Mixed energy in auxiliary-field QMC: measuring with a perturbed Hamiltonian

Beside the definition. Let H be real and symmetric, with normalised ground state Ψ₀ and energy E₀. Write the real trial and constrained states as T = Ψ₀ + dT and Ψc = Ψ₀ + dc, with both errors orthogonal to Ψ₀ and S = ⟨T|Ψc⟩ = 1 + ⟨dT|dc⟩ > 0. Walkers φₖ with positive weights wₖ summing to one represent Ψc ∝ Σ wₖφₖ/⟨T|φₖ⟩. Hence E_mix = ⟨T|H|Ψc⟩/S is the weighted mean of the local energies E_L(φ) = ⟨T|H|φ⟩/⟨T|φ⟩.

Beside the result. Three of the four terms in ⟨T|H − E₀|Ψc⟩ contain (H − E₀)Ψ₀ or its transpose and vanish, leaving

E_mix − E₀ = ⟨dT|H − E₀|dc⟩/S. (1)

The numerator is bilinear and takes either sign, whereas the Rayleigh quotient of Ψc exceeds E₀ by ⟨dc|H − E₀|dc⟩/⟨Ψc|Ψc⟩ ≥ 0. For T = Ψ₀ every local energy equals E₀, so the variance is zero.

Beside the cancellation. The assumption is that the estimator uses the same H that defines Ψ₀ and E₀. It enters on the ket, removing the term linear in dT, and on the bra, removing the term linear in dc and the variance at T = Ψ₀.

Dropping it. Measure with H + V, where V is a real symmetric error in the integrals, keeping T and the walkers fixed. Primes mark the new energies. With V₀₀ = ⟨Ψ₀|V|Ψ₀⟩, expanding ⟨T|H + V − E₀ − V₀₀|Ψc⟩ gives

E′_mix − E₀ = V₀₀ + [⟨dT|V|Ψ₀⟩ + ⟨Ψ₀|V|dc⟩ + ⟨dT|H − E₀ + V − V₀₀|dc⟩]/S. (2)

The first correction is V₀₀, which survives when both state errors vanish. Terms linear in each error follow.

Beside stretched H₂. Confine all states to the configurations σg² and σu², with diagonal energies 0 and Δ > 0 and coupling K > 0. The gap is G = 2√(K² + Δ²/4). With sin 2θ = K/(G/2) and cos 2θ = Δ/G, the eigenvectors are Ψ₀ = (cos θ, −sin θ) and Ψ₁ = (sin θ, cos θ). Let V change K to K + η. Then V₀₀ = −V₁₁ = −η sin 2θ and V₀₁ = η cos 2θ. For T = Ψ₀ + aΨ₁ and Ψc = Ψ₀ + bΨ₁, equation (2) becomes

E′_mix − E₀ = [Gab − η(1 − ab) sin 2θ + η(a + b) cos 2θ]/(1 + ab). (3)

How large. Take the assumed model parameters Δ = 4 eV, K = 7 eV, η = 20 meV, a = 0.05 and b = ±0.02. Equation (1) gives 14.5 meV for positive b and −14.6 meV for negative b. The first correction is V₀₀ = −19.2 meV, larger in magnitude than either. The full errors (3) are −4.26 meV and −33.7 meV, respectively. For positive b the error changes sign at η = 15.5 meV.

The full errors (3) are compared with V₀₀ alone as η varies, at fixed Δ = 4 eV, K = 7 eV, a = 0.05 and b = ±0.02. They start from the values (1) at η = 0 and fall almost parallel to V₀₀, because the terms linear in a and b change the slope only slightly. The zero for positive b is therefore a cancellation between the error from the integrals and the error from the states, neither of which vanishes there.

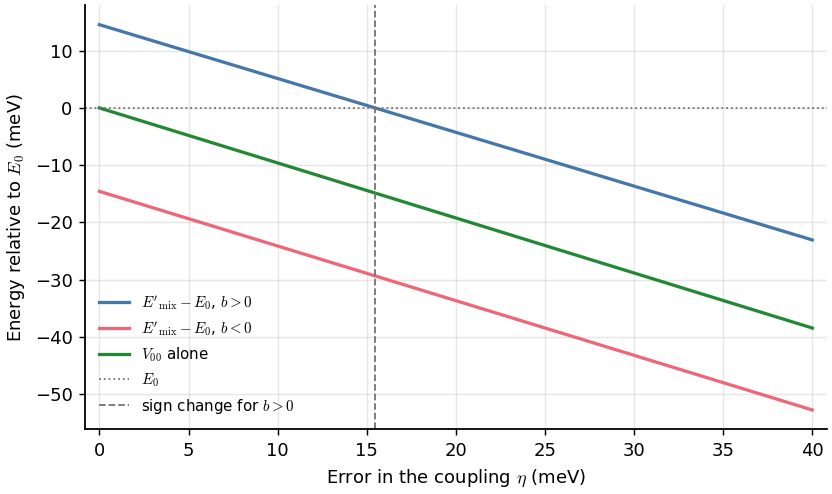

Beside the bound. Setting a = b in (3) gives the Rayleigh quotient relative to E₀. For positive b, V moves it from 5.82 meV to −13.2 meV. It now lies below E₀ and bounds the lowest eigenvalue of H + V, which is at −19.2 meV on this scale.

Beside zero variance. For T = Ψ₀ and a walker φ ∝ Ψ₀ + xΨ₁,

E′_L = E₀ − η sin 2θ + ηx cos 2θ.

An assumed weighted standard deviation s = 0.3 of x gives a local-energy standard deviation |η|s cos 2θ = 1.65 meV. As Δ → 0 at fixed K and s, this spread vanishes while the shift tends to −η. In that limit the model has zero variance at an energy different from E₀.